Finite bead number: the first correction to the ring-polymer isomorphism

The ring-polymer isomorphism equates the quantum partition function of a nucleus with that of a classical ring of P beads, on the assumption that P → ∞. Keeping P finite leaves an error of order 1/P². This page derives that error and evaluates it for a model of hydrogen in an octahedral site of Pd at 300 K.

1. Premises and notation

One nucleus of mass m moves in three dimensions with Hamiltonian H = K + V, where K = p²/(2m). The potential V(q) is smooth, bounded below, confining and independent of temperature. With β = 1/(k_B T),

   Z = Tr e^(−βH),   F = −(1/β) ln Z,   E = −∂ ln Z/∂β,   ⟨A⟩ = Tr[A e^(−βH)]/Z.

A subscript P marks the corresponding quantity for a ring of P beads. An error means the ring value minus the quantum value.

The imaginary-time step is τ = β/P. Expansions in τ are taken at fixed β and read as asymptotic series, with the premise that the thermal averages in their coefficients are finite.

2. Where the assumption enters

Start from the identity Z = Tr [e^(−τH)]^P and replace each factor by the symmetric product

   S(τ) = e^(−τV/2) e^(−τK) e^(−τV/2).   (1)

This defines Z_P = Tr S^P. Because K and V do not commute, S differs from e^(−τH), and the Trotter product formula recovers Z as the limit of Z_P for P → ∞.

To evaluate the trace, insert a complete set of position states between neighbouring factors. The free-particle kernel gives

   ⟨q|S|q′⟩ = [m/(2πħ²τ)]^(3/2) exp{−m|q − q′|²/(2ħ²τ) − τ[V(q) + V(q′)]/2}.

Each prefactor equals the Gaussian integral (2πħ)^(−3) ∫ d³p exp[−τp²/(2m)], which supplies one momentum per bead. Multiplying the P kernels gives

   Z_P = (2πħ)^(−3P) ∫ d^(3P)p d^(3P)q exp(−τH_P),

   H_P = Σ_j [p_j²/(2m) + (mω_P²/2)|q_j − q_(j+1)|² + V(q_j)].   (2)

Here j runs from 1 to P, ω_P = P/(βħ), and the trace closes the ring through q_(P+1) = q_1. The step τ is thus the inverse temperature β_P of the classical ring.

For a position operator A(q), add λA to V and differentiate F_P at λ = 0. The result, ⟨A⟩_P, is the ring average of (1/P) Σ_j A(q_j).

The steps from (1) to (2) are identities at each P, so the whole difference between Z_P and Z comes from the splitting (1).

3. The first correction

Since S(τ)S(−τ) = 1, the series for ln S contains odd powers of τ alone. The symmetric Baker–Campbell–Hausdorff formula gives its first two terms:

   S = exp{−τ[H + τ²W + O(τ⁴)]},

   W = (1/24)[V,[K,V]] + (1/12)[K,[K,V]].   (3)

Raising S to the power P shows that Z_P is the partition function of the perturbed Hamiltonian H + τ²W + O(τ⁴). By the cyclic property of the trace, the leading change in free energy is τ²⟨W⟩.

Put K = H − V in the outer commutator of the second term:

   W = −(1/24)[V,[K,V]] + (1/12)[H,[K,V]].

The thermal average of a commutator with H vanishes, because H commutes with e^(−βH). For the remaining term,

   [K,V] = −(ħ²/(2m))(∇²V + 2∇V·∇),   so   [V,[K,V]] = (ħ²/m)|∇V|².

The free-energy error is therefore

   F_P − F = −[ħ²β²/(24mP²)] ⟨|∇V|²⟩ + O(P⁻⁴).   (4)

It is set by the mean square force on the nucleus. The leading term is negative, so at large P the ring's free energy approaches F from below and Z_P approaches Z from above.

Multiplying (4) by β and differentiating with respect to β at fixed P gives the energy error:

   E_P − E = −[ħ²/(24mP²)] ∂(β³⟨|∇V|²⟩)/∂β + O(P⁻⁴).   (5)

Applying (4) to V + λA and differentiating with respect to λ shows that bead averages also carry errors of order P⁻². Replacing the quantum average in (4) by the bead average therefore changes the right side at order P⁻⁴, and you can compute the correction from the forces on the beads of a finite ring:

   F = F_P + [ħ²β²/(24mP²)] ⟨|∇V|²⟩_P + O(P⁻⁴).   (6)

4. A model of hydrogen in the octahedral site

Hold the Pd atoms fixed, confine the nucleus to one site, and keep the potential to second order in the displacement q from the site centre. The cubic symmetry of the octahedral site makes this term isotropic:

   V = mω²|q|²/2.

We take m = 1.008 amu and an assumed vibrational quantum ħω = 70 meV. All numbers below belong to this model, with its fixed host, harmonic well and assumed ħω. At 300 K the dimensionless parameter is x = βħω = 2.71.

The three-dimensional quantum oscillator has

   F = (3/β) ln[2 sinh(x/2)],   E = (3ħω/2) coth(x/2),   ⟨|q|²⟩ = E/(mω²).

Since |∇V|² = m²ω⁴|q|², the mean square force is mω²E. To leading order, (4) and (5) become

   F_P − F = −b/P²,   b = (ħωx²/16) coth(x/2),   (7)

   (E_P − E)/E = −g/P²,   g = (x²/8)[1 − x/(3 sinh x)].   (8)

The same model can be solved at finite P, which measures what these leading terms omit. A discrete Fourier transform separates the ring into modes with

   ω_k² = ω² + 4ω_P² sin²(πk/P),   k = 0, …, P − 1.

Each mode contributes a factor 1/(τħω_k) to Z_P for each Cartesian direction. Use the identity

   Π_k [4 sinh²θ + 4 sin²(πk/P)] = 4 sinh²(Pθ)

with sinh θ = x/(2P). Then

   F_P = (3/β) ln[2 sinh(x_P/2)],   x_P = 2P arsinh[x/(2P)],   (9)

   E_P = (3ħω/2) coth(x_P/2) / √[1 + x²/(4P²)].   (10)

For P > x/2 the expansion x_P = x − x³/(24P²) + … converges, and inserting it in (9) reproduces (7) without the use of commutators.

The product βF_P depends on β and ω through x alone. Differentiating it with respect to ω therefore gives ⟨|q|²⟩_P = E_P/(mω²), so the mean square displacement has the same relative error as the energy.

5. Size of the correction

Measured from the bottom of the well, the model has F = 99.6 meV and E = 120 meV. Its root mean square displacement is 0.319 Å. The error coefficients are b = 36.7 meV and g = 0.806.

The table lists each leading term beside the closed form. At P = 1 the spring term vanishes, so the first row is the classical nucleus.

   P | F_P − F from (7), meV | F_P − F from (9), meV | (E_P − E)/E from (8), % | (E_P − E)/E from (10), %
   1 | −36.7 | −22.4 | −80.6 | −35.4
   2 | −9.17 | −7.77 | −20.1 | −15.1
   4 | −2.29 | −2.19 | −5.04 | −4.64
   8 | −0.573 | −0.566 | −1.26 | −1.23
   16 | −0.143 | −0.143 | −0.315 | −0.313
   32 | −0.0358 | −0.0358 | −0.0787 | −0.0786

In the rows from P = 8 onward, (7) gives the free-energy error to within 2 %. With 8 beads the partition function is too large by 2.21 % and the mean square displacement is too small by 1.23 %.

Choosing P. By (7), a free-energy tolerance ε requires P > √(b/ε). For ε = 0.1 meV this means 20 beads, and (9) confirms that this is the smallest ring that meets the tolerance.

Comparing isotopes. Deuterium, of mass m_D = 2.014 amu, in the same potential has the frequency ω√(m/m_D), and (7) gives it the coefficient b_D = 15.3 meV. The free energy of hydrogen exceeds that of deuterium by 37.7 meV. The leading error of this difference is −(b − b_D)/P², which is −0.334 meV at P = 8. Using the same P for both isotopes cancels 42 % of the hydrogen error and leaves the rest in the difference.

Removing the leading term. Applied to the 8-bead ring, the force correction (6) leaves less than a hundredth of the free-energy error. Alternatively, (4) shows that the combination (4F_(2P) − F_P)/3 has no P⁻² term. With 8 and 16 beads its error is −0.0017 meV, smaller in magnitude than the −0.036 meV of a single ring of 32 beads.

The plot below shows the magnitude of the free-energy error against P, treated as continuous, for hydrogen with ħω = 70 meV at 300 K. The error from the closed form (9) approaches the leading term b/P² from below and first meets the tolerance ε = 0.1 meV with a ring of 20 beads. The error of the combination (4F_(2P) − F_P)/3, which needs rings of both P and 2P beads, falls as P⁻⁴ at large P and is already within that tolerance at P = 4.

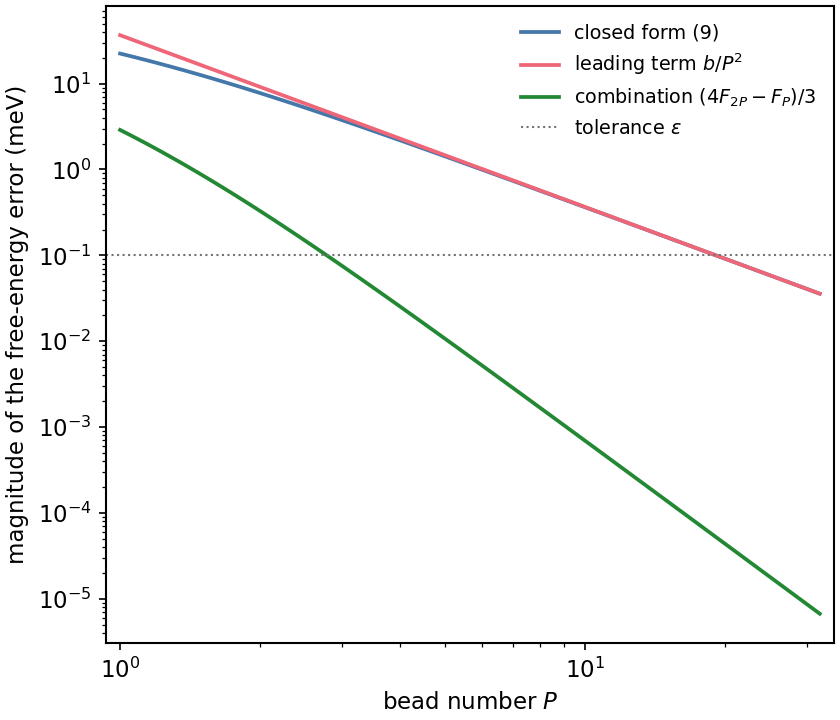

